# Active phosphorus profile in a film that deactivates while it grows

**Problem.** A silicon film doped in situ with phosphorus grows at constant rate $G$ and constant temperature. Each new layer starts with active concentration $C_0$. Once buried, active phosphorus is lost to clusters at a rate proportional to $C^m$ with $m>1$. Find the active concentration at depth $d$ below the final surface, show in what sense deep material forgets $C_0$, and evaluate the profile for two growth rates at 700 °C.

## Premises and conventions

1. $C$ is the number of electrically active phosphorus atoms per volume. The depth $d$ is measured from the final surface into the film, so $0\le d\le L$, where $L$ is the final thickness.
2. Growth begins at time $0$ and ends at $t_f$, with $L=Gt_f$.
3. Phosphorus does not move relative to the silicon lattice, and clusters do not release it.
4. Clustering starts at burial and obeys
$$\frac{dC}{dt}=-kC^m,\qquad k>0,\quad m>1. \tag{1}$$
The derivative follows a fixed layer of the crystal. The constant $k$ counts active atoms lost, so it contains the number of atoms per cluster event.
5. $C_0>0$, $k$ and $G$ are constant during growth. Clustering stops when growth stops, so the cool-down changes nothing.

## Step 1: turn depth into age

A layer deposited at time $t'$ lies at height $Gt'$ above the substrate. The final surface lies at height $Gt_f$. The depth of the layer is therefore
$$d=G(t_f-t').$$
The time it has spent buried is
$$\tau=t_f-t'=\frac dG. \tag{2}$$
The layer at the surface has age zero, and the layer at the substrate has the greatest age, $L/G$. By premise 3 no atoms pass between layers, so each layer follows equation (1) independently, starting from $C_0$ at $\tau=0$.

## Step 2: solve the rate law

Define $u=C^{1-m}$. As long as $C>0$, the chain rule and equation (1) give
$$\frac{du}{d\tau}=(1-m)C^{-m}\frac{dC}{d\tau}=(1-m)C^{-m}\left(-kC^m\right)=(m-1)k.$$
The right side is constant. Integration from $u(0)=C_0^{1-m}$ gives
$$C^{1-m}=C_0^{1-m}+(m-1)k\tau. \tag{3}$$
The right side is positive and finite at every $\tau\ge0$. Hence $C$ stays positive, and the division by powers of $C$ was allowed throughout.

## Step 3: write the depth profile

Insert $\tau=d/G$ into equation (3) and raise both sides to the power $-1/(m-1)$:
$$\boxed{C(d)=\left[C_0^{1-m}+\frac{(m-1)kd}{G}\right]^{-1/(m-1)}} \tag{4}$$

Factoring out $C_0^{1-m}$ puts this in the form
$$C(d)=C_0\left(1+\frac d{d^*}\right)^{-1/(m-1)},\qquad d^*=\frac{G}{(m-1)kC_0^{m-1}}. \tag{5}$$
The length $d^*$ sets the depth scale of the deactivation. It is proportional to the growth rate and falls as $C_0$ rises.

**Check.** At $d=0$, equation (4) returns $C_0$. Differentiation gives
$$G\frac{dC}{dd}=-k\left[C_0^{1-m}+\frac{(m-1)kd}{G}\right]^{-1/(m-1)-1}=-kC^m,$$
because $-1/(m-1)-1=-m/(m-1)$. This is equation (1) with $d\tau=dd/G$. The concentration falls from the surface towards the substrate.

The final time $t_f$ does not appear in equation (4); it sets the range of $d$ through $L=Gt_f$. A film stopped earlier therefore has the same function of depth over a shorter range. This is the sense in which the profile is steady.

## Step 4: show that deep material forgets $C_0$

Let $C_0$ be fixed and let $d/d^*$ grow, in a film thick enough to contain that depth. The second term in the bracket of equation (4) then dominates the first, and the profile approaches
$$C_\infty(d)=\left[\frac{G}{(m-1)kd}\right]^{1/(m-1)}, \tag{6}$$
which does not contain $C_0$. From equations (5) and (6),
$$\frac{C}{C_\infty}=\left(1+\frac{d^*}{d}\right)^{-1/(m-1)}<1. \tag{7}$$
Thus $C_\infty(d)$ is an upper bound at depth $d$, whatever the initial activation.

To bound the difference, set $p=1/(m-1)$ and $x=d^*/d$. The function $f(x)=(1+x)^{-p}-1+px$ has $f(0)=0$ and
$$f'(x)=p\left[1-(1+x)^{-p-1}\right]\ge0\quad\text{for }x\ge0.$$
Hence $(1+x)^{-p}\ge1-px$, and
$$0<1-\frac{C}{C_\infty}\le\frac{1}{m-1}\frac{d^*}{d}. \tag{8}$$

The response to a small relative change in $C_0$ follows from the logarithm of equation (4):
$$S=\frac{\partial\ln C}{\partial\ln C_0}=\frac{C_0^{1-m}}{C_0^{1-m}+(m-1)kd/G}=\frac{1}{1+d/d^*}. \tag{9}$$
At the surface $S=1$, so a relative change in $C_0$ passes fully into $C$. At $d=d^*$ half of a small relative change remains. For $d/d^*\to\infty$, $S\to0$.

The condition $m>1$ is essential to this loss of memory. For $m=1$, equation (1) gives $C=C_0e^{-kd/G}$, hence $S=1$ at every depth.

## Step 5: compare two growth rates

Let the slow and fast rates be $G_s<G_f$, with the same $C_0$, $k$ and $m$. Write $g=G_f/G_s$ and $a=d/d_s^*$, where $d_s^*$ belongs to slow growth. Since $d_f^*=g\,d_s^*$,
$$\frac{C_f}{C_s}=\left(\frac{1+a}{1+a/g}\right)^{1/(m-1)}. \tag{10}$$
The derivative of the fraction is
$$\frac{d}{da}\frac{1+a}{1+a/g}=\frac{1-1/g}{(1+a/g)^2}>0.$$
The ratio therefore rises with depth, from $1$ at the surface towards the limit $g^{1/(m-1)}$. Faster growth leaves more active phosphorus at each depth $d>0$ because the layer there has had less time to cluster.

## Numerical illustration

Take a model Si:P film of thickness 100 nm, grown at 700 °C at either 0.2 nm/s or 1 nm/s. The assumed model parameters at this temperature are:

- reaction order $m$ = 3;
- clustering constant $k$ = 10⁻⁴³ cm$^6$/s;
- initial active concentration $C_0$ = 3 × 10²⁰ cm$^{-3}$, equal at both growth rates.

The growth times $L/G$ are 500 s and 100 s. For this order, equation (5) becomes
$$d^*=\frac{G}{2kC_0^2},\qquad C(d)=\frac{C_0}{\sqrt{1+d/d^*}}.$$
The depth scale is 11.1 nm for slow growth and 55.6 nm for fast growth. The active concentrations are:

| Depth (nm) | Slow growth (cm$^{-3}$) | Fast growth (cm$^{-3}$) | Ratio fast/slow |
|---:|---:|---:|---:|
| 0 | 3 × 10²⁰ | 3 × 10²⁰ | 1 |
| 10 | 2.18 × 10²⁰ | 2.76 × 10²⁰ | 1.27 |
| 30 | 1.56 × 10²⁰ | 2.42 × 10²⁰ | 1.55 |
| 100 | 9.49 × 10¹⁹ | 1.79 × 10²⁰ | 1.89 |

The ratio at the substrate lies below its deep limit $\sqrt{G_f/G_s}$ = 2.24, as equation (10) requires.

To test the memory of the initial activation, double $C_0$ to an assumed 6 × 10²⁰ cm$^{-3}$ and keep everything else fixed. At the substrate, equation (4) then gives 9.86 × 10¹⁹ cm$^{-3}$ for slow growth and 2.10 × 10²⁰ cm$^{-3}$ for fast growth. Doubling $C_0$ has multiplied the deep concentration by 1.04 and 1.17, respectively. The corresponding upper bounds from equation (6) are 1.00 × 10²⁰ cm$^{-3}$ and 2.24 × 10²⁰ cm$^{-3}$.

How quickly does the film forget its initial activation with depth at each growth rate? The plot shows $C(d)$ for growth at 0.2 nm/s and 1 nm/s, each starting from $C_0$ = 3 × 10²⁰ cm$^{-3}$ and from 6 × 10²⁰ cm$^{-3}$, with $m$ = 3 and $k$ = 10⁻⁴³ cm$^6$/s held fixed. The two slow-growth curves nearly merge well before the substrate, while the two fast-growth curves approach each other more gradually and remain visibly apart there.

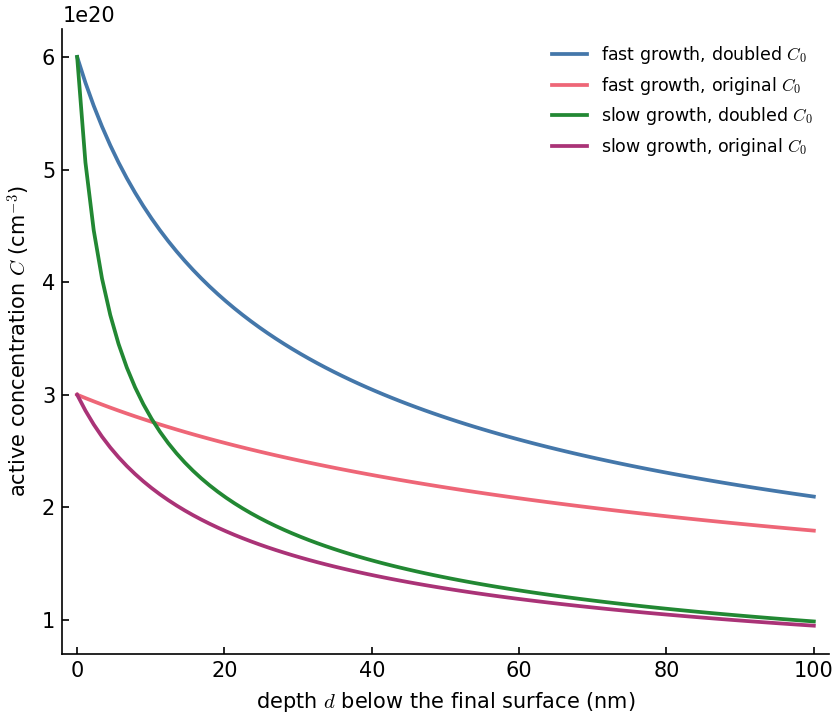

**Answer.** The profile is equation (4). In this model, slow growth leaves 9.49 × 10¹⁹ cm$^{-3}$ of active phosphorus at the substrate and fast growth leaves 1.79 × 10²⁰ cm$^{-3}$. The slowly grown film retains less of its initial activation and depends less on what that activation was.